## Appendix: Row banding from supply ripple through double sampling

**Model and conventions.** The supply carries a ripple $A\cos(2\pi f t+\varphi)$ of constant amplitude, frequency and phase. It reaches the column signal with the same gain $p>0$ at both samples. Row $n$ is sampled instantaneously at $t_n=nT_r$ and at $t_n+T$, and its offset $d_n$ is the second sample minus the first. Folding means taking the distance to the nearest integer,
$$\langle x\rangle=\min_{m\in\mathbb Z}|x-m|,\qquad 0\le\langle x\rangle\le\tfrac12 .$$

The regulator has a nominal frequency $f_0$ = 1 MHz, the sampling gap is $T$ = 3 µs and the row time is $T_r$ = 10 µs. The regulator is assumed to run $\delta$ = 13 kHz above nominal, so $f=f_0+\delta$. Also assumed are $A$ = 10 mV and $p$ = 0.01.

### Wrong attempt

*This attempt is wrong: its band spacing is false.*

1. Between the two samples the ripple phase advances by $2\pi fT$.
2. The ripple phase therefore advances by $2\pi fT$ from one row to the next.
3. The band frequency is $\nu_w=\langle fT\rangle$ = 0.0390 cycle per row, and the bands repeat every 25.6 rows.

### Symptom

Keep $f$ and $T$, but set the row time to 10$/f$ = 9.872 µs. Each row then starts at the same ripple phase, so all $d_n$ are equal and there are no bands. The attempt does not contain $T_r$ and still predicts bands every 25.6 rows.

### Faulty line

Line 2 is at fault. The gap $T$ separates two samples of the same row; corresponding samples of successive rows are separated by $T_r$.

### Mended derivation

The row offset is
$$d_n=pA\left[\cos(2\pi f(nT_r+T)+\varphi)-\cos(2\pi f nT_r+\varphi)\right].$$
With $\cos a-\cos b=-2\sin\frac{a+b}{2}\sin\frac{a-b}{2}$ this becomes
$$d_n=-2pA\,\sin(\pi fT)\,\sin(2\pi n fT_r+\pi fT+\varphi).$$
The coefficient of the sinusoid in $n$ has the magnitude
$$D=2pA\,|\sin(\pi fT)| .$$
Because $n$ is an integer, subtracting an integer from $fT_r$ leaves every $d_n$ unchanged. Reversing the sign of the remainder can be absorbed in the phase. The band frequency in cycles per row is therefore
$$\nu=\langle fT_r\rangle ,$$
and for $\nu>0$ the band spacing is $1/\nu$ rows. For $\nu=0$ all rows share one offset. The gap sets the amplitude, and the row time sets the spacing.

The mended band frequency drops to zero at $T_r$ = 9.872 µs and folds back where it reaches 1/2, whereas the wrong attempt gives the same value at every row time. Both are plotted against $T_r$, with $f$ = 1.013 MHz and $T$ = 3 µs held fixed.

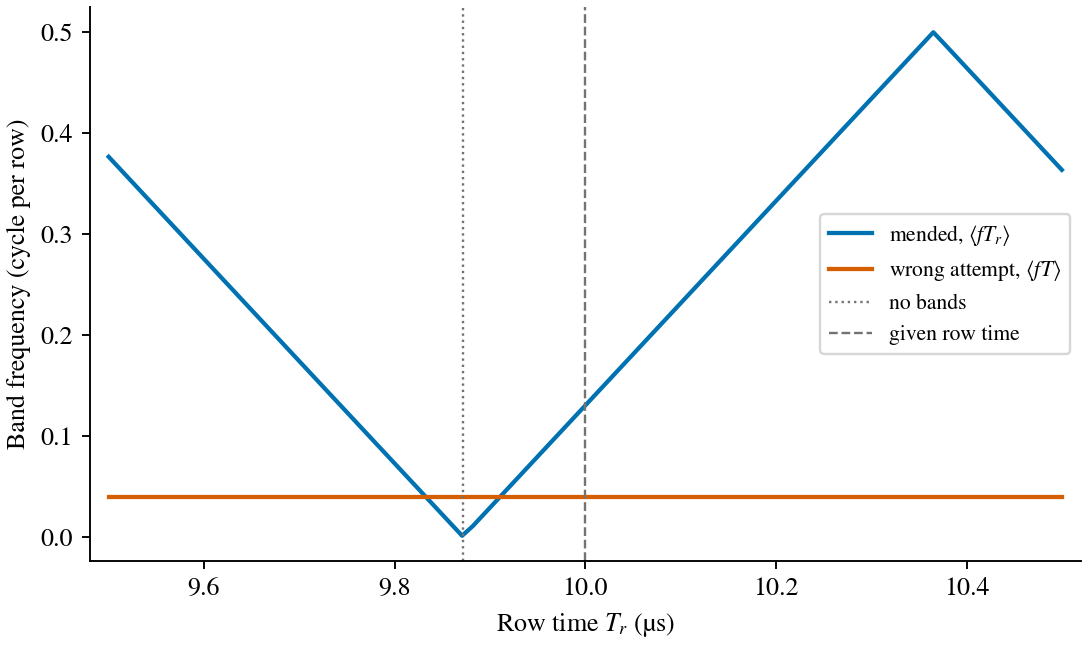

### Size of the error

At the nominal frequency, $f_0T$ = 3 and $f_0T_r$ = 10 are integers. Both folded frequencies are zero and $D=0$, so there is no banding and the slip stays hidden.

With the assumed detuning, $\delta T<\delta T_r<\frac12$, so folding leaves $\nu_w=\delta T$ and $\nu=\delta T_r$:

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| Band frequency (cycle per row) | 0.0390 | 0.130 |
| Band spacing (rows) | 25.6 | 7.69 |

The wrong spacing is too large by the factor $\nu/\nu_w=T_r/T$ = 3.33, or by 17.9 rows. The amplitude, $D$ = 24.4 µV in this model, is unaffected by the slip.